## Problem

A hydrogen atom in its ground state enters the sheath of a model process plasma. The sheath field is treated as static and uniform over the atom, with strength $F$ = 1000 kV/m along $z$. The nucleus is fixed, and the electron is nonrelativistic.

The field-free atom is described by imaginary-time paths $\mathbf r(t)$ generated by $e^{-tH}$, where $t$ has the unit of reciprocal energy. The outer segments of each path have projected the trial state onto the normalized ground state $|0\rangle$. The inner segment, of length $b$, therefore carries $|0\rangle$ at both ends. All averages are taken on this inner segment.

Constants:

| Quantity | Value |
|---|---|
| Bohr radius $a_0$ | 5.29177 × 10⁻¹¹ m |
| Hartree energy $E_h$ | 4.35974 × 10⁻¹⁸ J |
| Vacuum permittivity $\varepsilon_0$ | 8.85419 × 10⁻¹² C/(V m) |
| Elementary charge $e$ | 1.60218 × 10⁻¹⁹ C |
| Reduced Planck constant $\hbar$ | 1.05457 × 10⁻³⁴ J s |

1. For $H+\lambda A$ with $A$ a function of position, derive the first and second derivatives of the ground-state energy at $\lambda=0$ from path averages.
2. Find the static polarizability $\alpha$ of a hydrogenic atom of nuclear charge $Ze$, and its value for hydrogen.
3. Find the induced dipole moment and the second-order energy shift in the sheath.
4. The correlation integral is cut off at $t=\tau$. Find a $\tau$ that guarantees a relative truncation error in $\alpha$ of at most 0.1 %.

## Solution

### 1. Response from path averages

Let $E_0$ be a nondegenerate ground-state energy separated by a gap from the rest of the spectrum, and let $A|0\rangle$ be normalizable. Define

$$Z_b(\lambda)=\langle 0|e^{-b(H+\lambda A)}|0\rangle,\qquad E_b(\lambda)=-\frac{1}{b}\ln Z_b(\lambda).$$

The derivatives are taken at $\lambda=0$ for fixed $b$, and then $b\to\infty$. This order matters for a uniform field, whose potential energy is unbounded below.

Since $A$ is local, the perturbation multiplies the weight of each path by $e^{-\lambda S}$, with $S=\int_0^b A(\mathbf r(t))\,dt$. Hence

$$\ln\frac{Z_b(\lambda)}{Z_b(0)}=\ln\langle e^{-\lambda S}\rangle=-\lambda\langle S\rangle+\frac{\lambda^2}{2}\left(\langle S^2\rangle-\langle S\rangle^2\right)+\dots$$

With $|0\rangle$ at both ends, $\langle A(t)\rangle$ is the same on every slice, so $\langle S\rangle=b\langle A\rangle$ and

$$E'(0)=\langle A\rangle .$$

Let $\delta A=A-\langle A\rangle$. The correlation depends on the separation of the two slices alone:

$$C(t)=\langle\delta A(0)\,\delta A(t)\rangle=\langle0|\delta A\,e^{-t(H-E_0)}\,\delta A|0\rangle .$$

The double integral over the two slices reduces to one over their separation:

$$E_b''(0)=-\frac1b\int_0^b\!\!\int_0^b C(|t-t'|)\,dt\,dt'=-2\int_0^b\left(1-\frac tb\right)C(t)\,dt .$$

The gap makes $C(t)$ decay exponentially, so for $b\to\infty$

$$E''(0)=-2\int_0^\infty\langle\delta A(0)\,\delta A(t)\rangle\,dt .$$

Inserting the eigenstates of $H$ gives $-2\sum_{n\neq0}|\langle n|A|0\rangle|^2/(E_n-E_0)$, where the sum includes the continuum. This is twice the second-order coefficient of Rayleigh–Schrödinger perturbation theory.

### 2. Polarizability

The electron at $\mathbf r$ from the nucleus has $\mu_z=-ez$, and the field adds $-F\mu_z$. Thus $\lambda=F$ and $A=-\mu_z$. By parity $\langle\mu_z\rangle=0$. With the convention $\Delta E=-\tfrac12\alpha F^2$,

$$\alpha=-E''(0)=2\int_0^\infty\langle\mu_z(0)\mu_z(t)\rangle\,dt=2e^2\langle0|z\,\chi\rangle,\qquad (H-E_0)\chi=z\psi_0 .$$

Here $\chi=\int_0^\infty e^{-t(H-E_0)}z\psi_0\,dt$; the integral converges because $z\psi_0$ is orthogonal to $\psi_0$.

Let $m$ be the electron mass, $a=a_0/Z$ and $\psi_0=(\pi a^3)^{-1/2}e^{-r/a}$. Try $\chi=g\psi_0$ with $g=z(p+qr)$. The equation for $\chi$ becomes

$$-\frac{\hbar^2}{2m}\left(\nabla^2g-\frac2a\frac{\partial g}{\partial r}\right)=z .$$

Using $\nabla^2(zr)=4z/r$ and dividing by $z/r$,

$$4q-\frac2a(p+2qr)=-\frac{2m}{\hbar^2}r .$$

The terms in $r$ give $q=ma/(2\hbar^2)$, and the constant terms give $p=2aq=ma^2/\hbar^2$. Therefore

$$\chi=\frac{ma}{\hbar^2}\,z\left(a+\frac r2\right)\psi_0 .$$

The ground-state averages are $\langle z^2\rangle=a^2$ and $\langle z^2r\rangle=\tfrac52a^3$, so

$$\langle0|z\chi\rangle=\frac{ma}{\hbar^2}\left(a^3+\frac54a^3\right)=\frac{9ma^4}{4\hbar^2}.$$

With $me^2/\hbar^2=4\pi\varepsilon_0/a_0$,

$$\boxed{\alpha=\frac{9}{2Z^4}\,4\pi\varepsilon_0a_0^3}$$

In atomic units this is $9/(2Z^4)$. For hydrogen, $Z=1$ and

$\alpha$ = 7.42 × 10⁻⁴¹ C m²/V.

**Check by bounds.** For $Z=1$, write $w_n=|\langle n|\mu_z|0\rangle|^2$ and $\Delta_n=E_n-E_0$, so that $\alpha=2\sum_n w_n/\Delta_n$. The total weight is $\sum_n w_n=e^2a_0^2$. The lowest state coupled to 1s by $z$ is 2p, at

$$\Delta=\frac{E_h}{2}\left(1-\frac14\right)=\frac38E_h .$$

Replacing every $\Delta_n$ by $\Delta$ gives the upper bound $\alpha\le2e^2a_0^2/\Delta=\tfrac{16}{3}\,4\pi\varepsilon_0a_0^3$.

For the lower bound, $\sum_n w_n\Delta_n=e^2\langle0|z(H-E_0)z|0\rangle=e^2\hbar^2/(2m)$. The Cauchy–Schwarz inequality then gives

$$\alpha\ge\frac{2(e^2a_0^2)^2}{e^2\hbar^2/(2m)}=4\cdot4\pi\varepsilon_0a_0^3 .$$

The factor $\tfrac92$ lies between $4$ and $\tfrac{16}{3}$.

### 3. Atom in the sheath

The induced dipole moment to first order in $F$ is

$\alpha F$ = (7.42 × 10⁻⁴¹ C m²/V)(1.00 × 10⁶ V/m) = 7.42 × 10⁻³⁵ C m,

directed along the field. The second-order energy shift is

$\Delta E=-\tfrac12\alpha F^2$ = −3.71 × 10⁻²⁹ J = −2.32 × 10⁻¹⁰ eV.

The units agree: (C m²/V)(V/m)² = C V = J.

### 4. Length of the correlation window

Cutting the integral at $\tau$ omits

$$\alpha-\alpha_\tau=2\int_\tau^\infty\langle\mu_z(0)\mu_z(t)\rangle\,dt=2\sum_n\frac{w_n}{\Delta_n}e^{-\Delta_n\tau}\le e^{-\Delta\tau}\alpha ,$$

because $\Delta_n\ge\Delta$ for every contributing state. A relative error of at most $\epsilon$ is guaranteed by

$$\tau\ge\frac{\ln(1/\epsilon)}{\Delta}=\frac{8\ln(1/\epsilon)}{3E_h}.$$

For $\epsilon$ = 0.1 %, the right-hand side is 18.4 $E_h^{-1}$, or 4.23 × 10¹⁸ J⁻¹. Multiplied by $\hbar$, it corresponds to an imaginary-time length of 0.446 fs.

The actual error falls below the bound and soon runs almost parallel to it on the logarithmic scale, so it reaches the allowed 0.1 % somewhat before the guaranteed $\tau$. The plot shows $(\alpha-\alpha_\tau)/\alpha$ and $e^{-\Delta\tau}$ against the cutoff for hydrogen, $Z=1$. The actual error is evaluated from the spectral sum with the known dipole strengths of the bound and continuum p states.

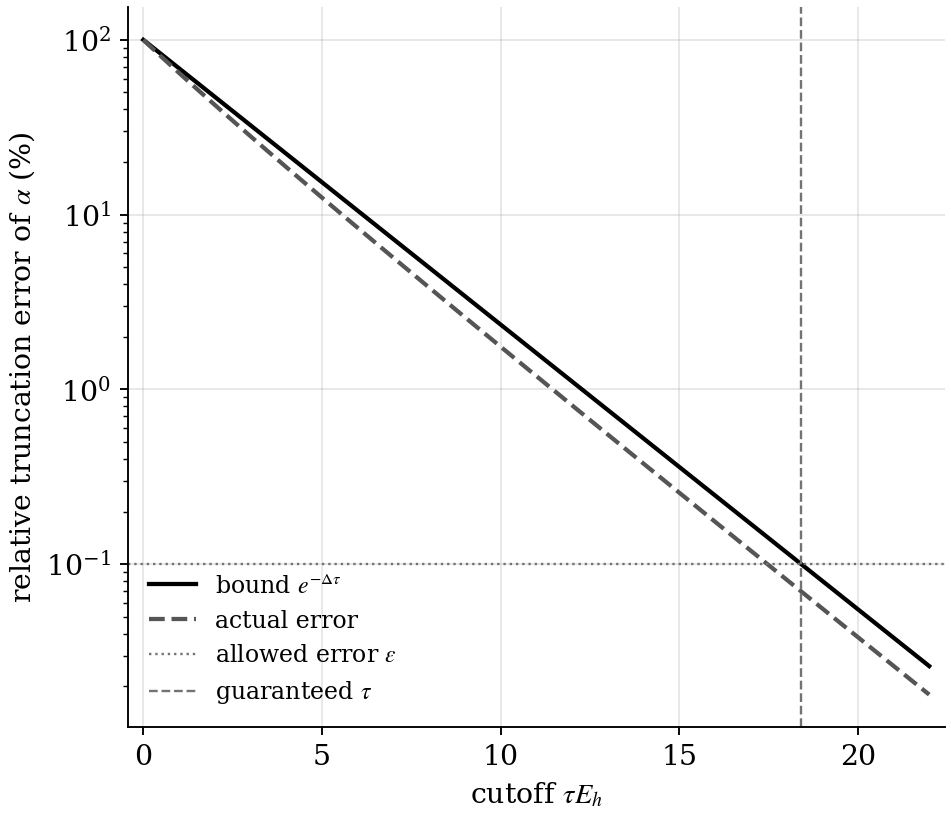

